# Two furnaces, one quantum well

A 10 nm quantum well, with material values close to those of GaAs in AlGaAs, is heated. Atoms of well and barrier mix, the edges of the well blur, and the lowest electron–hole transition moves to higher energy: a blue shift. In the model calculated here, the blurring depends on temperature and time only through the diffusion length $L=\sqrt{Dt}$, where $t$ is the annealing time and $D$ the diffusivity, which follows an Arrhenius law. Each line below joins all anneals that give the same shift.

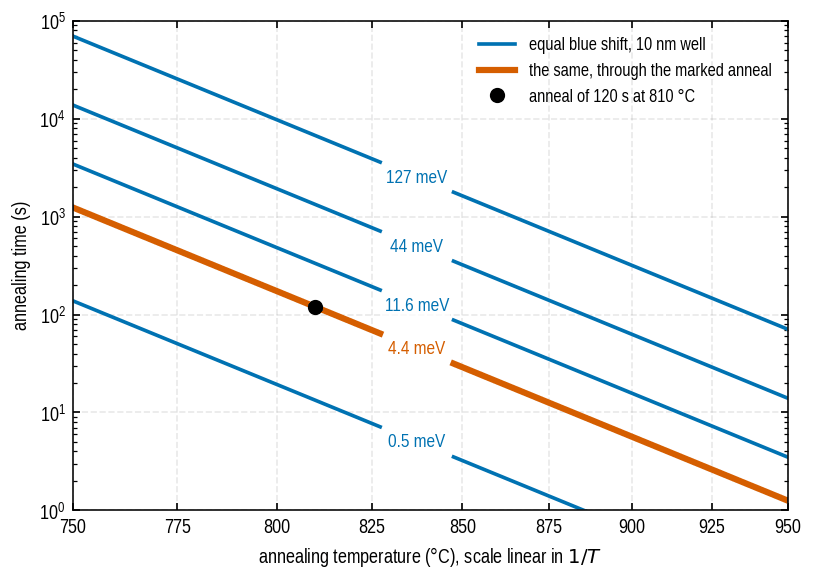

## The question

A fresh well is annealed at 800 °C until its blue shift reaches 44 meV. It is cooled, then put into a second furnace at 900 °C. How long must it stay there for the **total** shift to reach 127 meV? Neglect the time spent heating and cooling.

- **A.** about 120 s
- **B.** about 250 s
- **C.** about 320 s
- **D.** about 8000 s

## The answer: B

What adds up over successive anneals is the product $Dt$:

$$L_\text{total}^2 = D_1t_1 + D_2t_2$$

Here 1 and 2 label the two furnaces. After the first anneal, the well has the same blurred profile as any other well on the 44 meV line. You may therefore slide along that line from 800 °C to 900 °C without changing the well. The time at which you arrive is the first anneal's equivalent at 900 °C.

From there, go straight up to the 127 meV line, which crosses 900 °C just above 300 s. Subtract the equivalent time you read on the lower line, and about 250 s remain.

The spacing of the lines gives a check. At any one temperature, the 127 meV line lies a factor of about 5 in time above the 44 meV line. The second furnace must therefore supply about 4 times the equivalent time already spent.

**Why not A?** This option shares out the shift evenly over time. The missing 83 meV is 1.9 times the 44 meV already gained, so it would take 1.9 times the equivalent time. But $Dt$ adds up, and the shift isn't proportional to it over this range: five times the time brings only 2.9 times the shift. Proportionality works much better low in the figure. From 0.5 to 11.6 meV, the time grows 25-fold and the shift more than 20-fold. Later the growth slows, because the shift has a ceiling: however long the anneal, the transition can't rise above the energy gap of the barrier material.

**Why not C?** This is the time read directly from the 127 meV line at 900 °C. It holds for a fresh well. Ours arrives already blurred, and the first furnace's contribution must be taken off.

**Why not D?** This is the vertical step between the same two lines, taken at 800 °C: nearly $10^4$ s minus nearly $2\times10^3$ s. It would be right if the well had stayed in the first furnace. The lines are parallel on a logarithmic time axis, so what they keep from one temperature to another is the *ratio* of their times. The *difference* in seconds shrinks along with the times themselves, here by a factor of about 30 between 800 °C and 900 °C.

The same route works for any sequence of anneals in this model: slide along a line to change temperature, climb vertically to spend time.

Time and hardware: the run behind this took 0.06 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
